# Polyhedral quadrature for a d projector: exactness, limits and scaling

## The degree of a rule

**Student:** A semilocal pseudopotential asks for an integral over a sphere. Why should a dozen points be enough?

**Lecturer:** Put the nucleus at the origin and one electron at $r\mathbf e$, with $|\mathbf e|=1$. Hold the other electrons fixed, and let $f(\Omega)$ be the trial wave function, taken to be smooth on the sphere, with that electron moved to $r\Omega$. Write $\langle\cdot\rangle$ for the average over unit vectors $\Omega$, and $f_{l'}$ for the part of $f$ made of spherical harmonics of degree $l'$. Channel $l$, with radial potential $v(r)$, adds $v(r)F(\mathbf e)/f(\mathbf e)$ to the local energy, where

$$F(\mathbf e)=(2l+1)\langle P_l(\mathbf e\cdot\Omega)f(\Omega)\rangle=f_l(\mathbf e)$$

and $P_l$ is a Legendre polynomial. A rule replaces $\langle g\rangle$ by $Q[g]=\sum_i w_i\,g(\Omega_i)$, with $N$ points and positive weights that sum to 1. It turns $F$ into an estimate $\tilde F$. We call the rule exact for $g$ if $Q[g]=\langle g\rangle$. Its degree $l_{\max}$ is the largest integer up to which it is exact for all harmonics.

**Student:** Then degree 7 means 64 conditions. You cannot meet them by adjusting three weights.

**Lecturer:** Symmetry meets the rest. Let a point group permute the points and preserve the weights, and let $\bar g$ be the average of $g$ over that group. Then $Q[g]=Q[\bar g]$ and $\langle g\rangle=\langle\bar g\rangle$. Averaging a harmonic gives an invariant harmonic of the same degree, or zero. So a rule that is exact for the invariant harmonics up to $l_{\max}$ is exact for all harmonics up to $l_{\max}$.

Take the full group of the cube, with $\Omega=(X,Y,Z)$. Its invariant polynomials are symmetric in $X^2,Y^2,Z^2$. On the sphere, those up to degree 7 are spanned by 1 and

$$p=X^2Y^2+Y^2Z^2+Z^2X^2,\qquad q=X^2Y^2Z^2,$$

with $\langle p\rangle=1/5$ and $\langle q\rangle=1/105$. The pair $(p,q)$ equals $(0,0)$ in the 6 face directions, $(1/4,0)$ in the 12 edge directions and $(1/3,1/27)$ in the 8 corner directions. Give these sets the total weights $W_f,W_e,W_c$. The conditions are

$$W_f+W_e+W_c=1,\qquad \frac{W_e}{4}+\frac{W_c}{3}=\frac15,\qquad \frac{W_c}{27}=\frac1{105}.$$

- The 6 face directions, an octahedron, meet the first and fail the second: degree 3.
- The 18 face and edge directions meet the first two with weights $1/30$ and $1/15$ per point, and fail the third: degree 5.
- All 26 directions meet all three with weights $1/21$, $4/105$ and $9/280$ per point: degree at least 7.

**Student:** That leaves out the tetrahedron and the icosahedron, and it doesn't say how badly a rule fails.

**Lecturer:** One quantity settles both. With $u_{ij}=\Omega_i\cdot\Omega_j$ and orthonormal harmonics $Y_{Lm}$, the addition theorem gives

$$S_L\equiv\sum_{ij}w_iw_jP_L(u_{ij})=\frac{4\pi}{2L+1}\sum_m\bigl|Q[Y_{Lm}]\bigr|^2 .$$

Thus $S_0=1$, and for $L\ge1$ exactness at degree $L$ is equivalent to $S_L=0$. Counting the angles between vertices, with equal weights, gives

$$S_L^{(4)}=\frac{1+3P_L(-1/3)}{4},\qquad S_L^{(6)}=\frac{1+(-1)^L+4P_L(0)}{6},$$

$$S_L^{(12)}=\frac{[1+(-1)^L]\,[1+5P_L(1/\sqrt5)]}{12}.$$

The first nonzero value after $S_0$ occurs at $L_0=l_{\max}+1$:

| Rule | $l_{\max}$ | $S_{L_0}$ | $\sum_i w_i^2$ |
|---|---|---|---|
| 4, tetrahedron | 2 | 0.556 | 0.250 |
| 6, octahedron | 3 | 0.583 | 0.167 |
| 12, icosahedron | 5 | 0.440 | 0.0833 |
| 18 points | 5 | 0.151 | 0.0600 |
| 26 points | 7 | 0.198 | 0.0393 |

## From degree to error

**Student:** A d projector has $l=2$, so even four points should do.

**Lecturer:** The integrand is a product. By the angular-momentum selection rules, $P_lf_{l'}$ contains degrees from $|l-l'|$ to $l+l'$ in steps of two. Channel $l$ is therefore exact on component $l'$ if

$$l+l'\le l_{\max}.$$

A d projector on a d component reaches degree 4, beyond both the tetrahedron and the octahedron.

**Student:** You said "if". Is the condition necessary? And does violating it bias the local energy?

**Lecturer:** Rotate the rule as a whole by a uniformly random rotation. Each point is then uniform on the sphere, so $\tilde F$ has mean $F$, and the local energy at a fixed configuration with $f(\mathbf e)\ne0$ is unbiased. What remains is a variance. Define $\sigma^2$ as the mean of $|\tilde F-F|^2$ over rotations and over uniform $\mathbf e$.

Averaging over $\mathbf e$ turns $P_l(\mathbf e\cdot\Omega_i)P_l(\mathbf e\cdot\Omega_j)$ into $P_l(u_{ij})/(2l+1)$. By Schur orthogonality, averaging over rotations turns $f(\Omega_i)f^*(\Omega_j)$ into $\sum_{l'}a_{l'}P_{l'}(u_{ij})$, where $a_{l'}=\langle|f_{l'}|^2\rangle$. Now expand $P_lP_{l'}=\sum_Lc^L_{ll'}P_L$, whose coefficients are positive on the degrees just listed and zero elsewhere. Since $c^0_{ll'}=\delta_{ll'}/(2l+1)$, the $L=0$ term of the mean of $|\tilde F|^2$ is $a_l$, which is the mean of $|F|^2$. Subtracting it leaves

$$\sigma^2=(2l+1)\sum_{l'}a_{l'}\sum_{L\ge1}c^L_{ll'}S_L. \tag{1}$$

No term is negative, so a component contributes no error precisely when $S_L$ vanishes for all the degrees $L\ge1$ that it reaches. All our rules except the tetrahedron have inversion symmetry, which makes $S_L$ vanish for odd $L$. They handle every odd $l+l'$, however large. The condition is sufficient without being necessary.

**Student:** Perhaps missing by one degree costs little.

**Lecturer:** Comparing the highest powers in the Legendre product gives

$$c^{\,l+l'}_{ll'}=\binom{2l}{l}\binom{2l'}{l'}\Big/\binom{2l+2l'}{l+l'}.$$

For a pure d function with $a_2=1$, this gives $c^4_{22}=18/35$ and $\sigma^2=18S_4/7$. The tetrahedron has $S_4=7/27$ and $\sigma^2=2/3$. The octahedron has $S_4=7/12$ and $\sigma^2=3/2$, so its rms error exceeds the rms projection itself.

You can check that directly. The functions $XY$, $YZ$ and $ZX$ vanish on all six points and are projected to zero, while the other two d functions come out multiplied by $5/2$. The mean squared error over the five is $[3+2(3/2)^2]/5=3/2$.

## Dimensional analysis

**Student:** Equation (1) contains no length. Where does the size of the core come in?

**Lecturer:** Through the $a_{l'}$. As a model with one length scale, take the plane wave $f=e^{ir\mathbf k\cdot\Omega}$. It has $|f|=1$, so the rms modulus of the local-energy error is $\delta E=|v(r)|\,\sigma$. The potential supplies the unit of energy. Weights and directions are pure numbers, and $r$ and $k=|\mathbf k|$ form a single dimensionless group:

$$\delta E=|v(r)|\,\sigma(x),\qquad x=kr.$$

Rayleigh's expansion gives $a_{l'}=(2l'+1)j_{l'}(x)^2$, with $j_{l'}$ the spherical Bessel functions. Alternatively, average $f(\Omega_i)f^*(\Omega_j)$ over rotations directly. The result is $j_0(xd_{ij})$, where $j_0(z)=\sin z/z$ and $d_{ij}=\sqrt{2-2u_{ij}}$ is the chord between the points. Hence

$$\sigma^2=(2l+1)\Bigl[\sum_{ij}w_iw_jP_l(u_{ij})\,j_0(xd_{ij})-j_l(x)^2\Bigr]. \tag{2}$$

We use (1) for small $x$ and (2) for large $x$.

## Small and large $x$

**Student:** At small $x$ I expect an error of order $x^{l_{\max}+1}$.

**Lecturer:** The projector uses up $l$ of those powers. For $l\le L_0$, the first component that fails has degree $n=L_0-l$. Insert

$$j_n(x)=\frac{x^n}{(2n+1)!!}\Bigl[1-\frac{x^2}{2(2n+3)}+O(x^4)\Bigr]$$

into (1). Then

$$\sigma=\sqrt C\,x^n\,[1-bx^2+O(x^4)],\qquad C=\frac{(2l+1)(2n+1)\,c^{L_0}_{ln}S_{L_0}}{[(2n+1)!!]^2}. \tag{3}$$

With inversion symmetry the component $n+1$ drops out, and $n+2$ enters at relative order $x^4$. So $b=1/[2(2n+3)]$.

For the tetrahedron with $l=2$, both $l'=1$ and $l'=2$ contribute:

$$\sigma^2=5j_1^2+\tfrac{10}{3}j_2^2+O(x^6)=\tfrac59x^2-\tfrac{13}{135}x^4+O(x^6),$$

which gives $b=13/150$.

**Student:** A higher power also grows faster. Won't the 26-point rule become the worst at large $x$?

**Lecturer:** The growth stops. In (2), the terms with $i=j$ are independent of $x$, the others decay as $1/x$, and $j_l^2=O(x^{-2})$. At fixed $l$,

$$\sigma^2=\sigma_\infty^2+\frac{2l+1}{x}\sum_{i\ne j}w_iw_jP_l(u_{ij})\frac{\sin xd_{ij}}{d_{ij}}+O(x^{-2}),$$

$$\sigma_\infty^2=(2l+1)\sum_iw_i^2 .$$

The error oscillates towards a plateau fixed by the weights, and the degree has dropped out. Define the crossover $x_*$ as the point where the leading power law meets the plateau:

$$x_*=(\sigma_\infty^2/C)^{1/(2n)}.$$

For the d channel:

| $N$ | $n$ | $\sqrt C$ | $\sigma_\infty$ | $x_*$ |
|---|---|---|---|---|
| 4 | 1 | 0.745 | 1.12 | 1.50 |
| 6 | 2 | 0.183 | 0.913 | 2.24 |
| 12 | 4 | 0.00317 | 0.645 | 3.78 |
| 18 | 4 | 0.00186 | 0.548 | 4.14 |
| 26 | 6 | 1.74 × 10⁻⁵ | 0.443 | 5.42 |

## The channel and the number of points

**Student:** You have held $l$ fixed. Does a small enough $x$ rescue any channel?

**Lecturer:** No. The s channel has $\sigma\propto x^{L_0}$, and each step up in $l$ loses one power. At $l=L_0$ none is left: $\sigma^2\to(2l+1)S_{L_0}$ as $x\to0$, because the rule leaks the constant part of $f$ into the channel.

For large $l$ at fixed $x>0$, Laplace's asymptotic formula gives $P_l(u)=O(l^{-1/2})$ for $|u|<1$, and $j_l(x)$ falls faster than any power of $l$. For a rule with inversion symmetry, the coincident and antipodal pairs in (2) then leave

$$\frac{\sigma^2}{2l+1}=\bigl[1+(-1)^lj_0(2x)\bigr]\sum_iw_i^2+O(l^{-1/2}).$$

The variance grows linearly in $l$ along each parity.

**Student:** Back to the d channel, then. Why not repeat a cheap rule? And why use 18 points when 12 have the same degree?

**Lecturer:** Averaging $M$ independent orientations gives variance $\sigma^2/M$ for $NM$ evaluations of the wave function. The product of the variance and the number of evaluations is therefore $N\sigma^2$ for every $M$, and we define the cost of a rule as this product. By this measure, as $x\to0$, the rule of higher degree wins by a power of $x$. As $x\to\infty$, the cost tends to $5N\sum_iw_i^2$, which is at least 5 by the Cauchy–Schwarz inequality, with equality for equal weights. The three equal-weight rules then tie.

The 18-point and 12-point rules share $n$. At small $x$ their cost ratio is thus $18S_6^{(18)}/(12S_6^{(12)})$, or 0.516, in favour of 18 points. At large $x$ it tends to 1.08, in favour of 12. The costs must cross, and solving with (2) gives a crossing at $x=$ 6.85.

## Numbers for a Ni site in NiO

**Student:** Which regime is a nickel atom in?

**Lecturer:** That depends on the wave number in the trial function. The cubic lattice constant of NiO is $a=$ 4.171 Å (compiled value, Liu 2019). The rest is a model, and the results are the model's. Assume an electron at $r=$ 0.6 Å from the Ni nucleus and a d-channel potential of magnitude 10 eV at that radius. Assume also two plane waves, one with $k_1=2\pi/a$, which is 1.51 Å⁻¹, and one with $k_2$ larger by a factor of 10.

Then $x_1=$ 0.904 lies below all five crossovers, and $x_2=$ 9.04 lies above them. The table gives $\delta E$ in eV and the crossover wave number $k_*=x_*/r$.

| $N$ | $k_1$, from (2) | $k_1$, from (3) | $k_2$, from (2) | Plateau | $k_*$ (Å⁻¹) |
|---|---|---|---|---|---|
| 4 | 6.27 | 6.26 | 10.9 | 11.2 | 2.50 |
| 6 | 1.41 | 1.40 | 8.79 | 9.13 | 3.73 |
| 12 | 0.0204 | 0.0204 | 6.29 | 6.45 | 6.29 |
| 18 | 0.0120 | 0.0120 | 5.26 | 5.48 | 6.90 |
| 26 | 9.23 × 10⁻⁵ | 9.23 × 10⁻⁵ | 3.89 | 4.43 | 9.04 |

At $k_1$ the two terms of (3) reproduce (2) to better than one percent for every rule. Matching one icosahedron there takes about 4700 independent octahedra. Going from 4 to 26 points divides the error by 6.8 × 10⁴ at $k_1$, but by 2.8 at $k_2$.

The plot below shows the plane-wave error $\sigma(x)$ from (2) for all five rules at $l=2$, on logarithmic axes, with $x_1$ and $x_2$ marked. Near $x_1$ the curves rise roughly as $x^n$ and span several orders of magnitude, and the two rules that share $n=4$ run parallel. By $x_2$ they have bunched together, and they go on to oscillate towards plateaus that range only from 0.443 to 1.12.

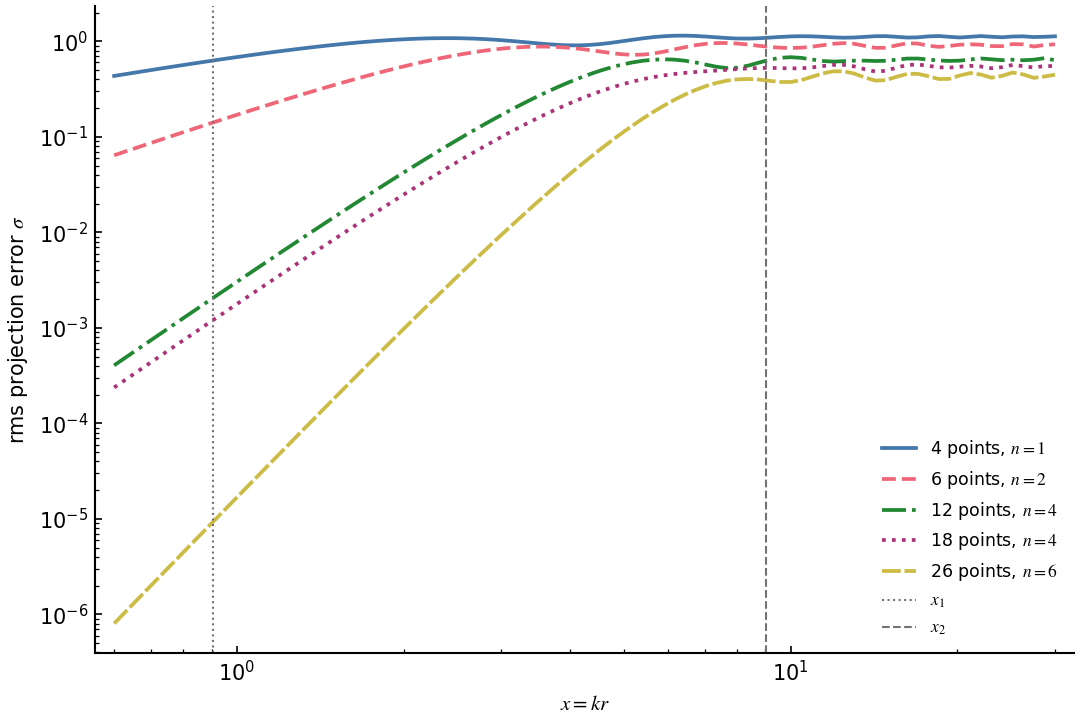

**Student:** But a d projector is there to act on a d function, and you have given it a plane wave.

**Lecturer:** Then take $f=f_d+\eta\,e^{ir\mathbf k\cdot\Omega}$, with $f_d$ a pure d function, $\langle|f_d|^2\rangle=1$, and $\eta$ any amplitude. The error $\tilde F-F$ is linear in $f$. The 12-, 18- and 26-point rules project $f_d$ without error, since $2+2\le l_{\max}$. Their rms projection error is therefore $|\eta|\,\sigma(x)$, with the plane-wave $\sigma$ we have just computed, and it vanishes as $\eta\to0$. In the same limit the errors of the 4- and 6-point rules tend to $\sqrt{2/3}$ and $\sqrt{3/2}$, whatever the value of $x$.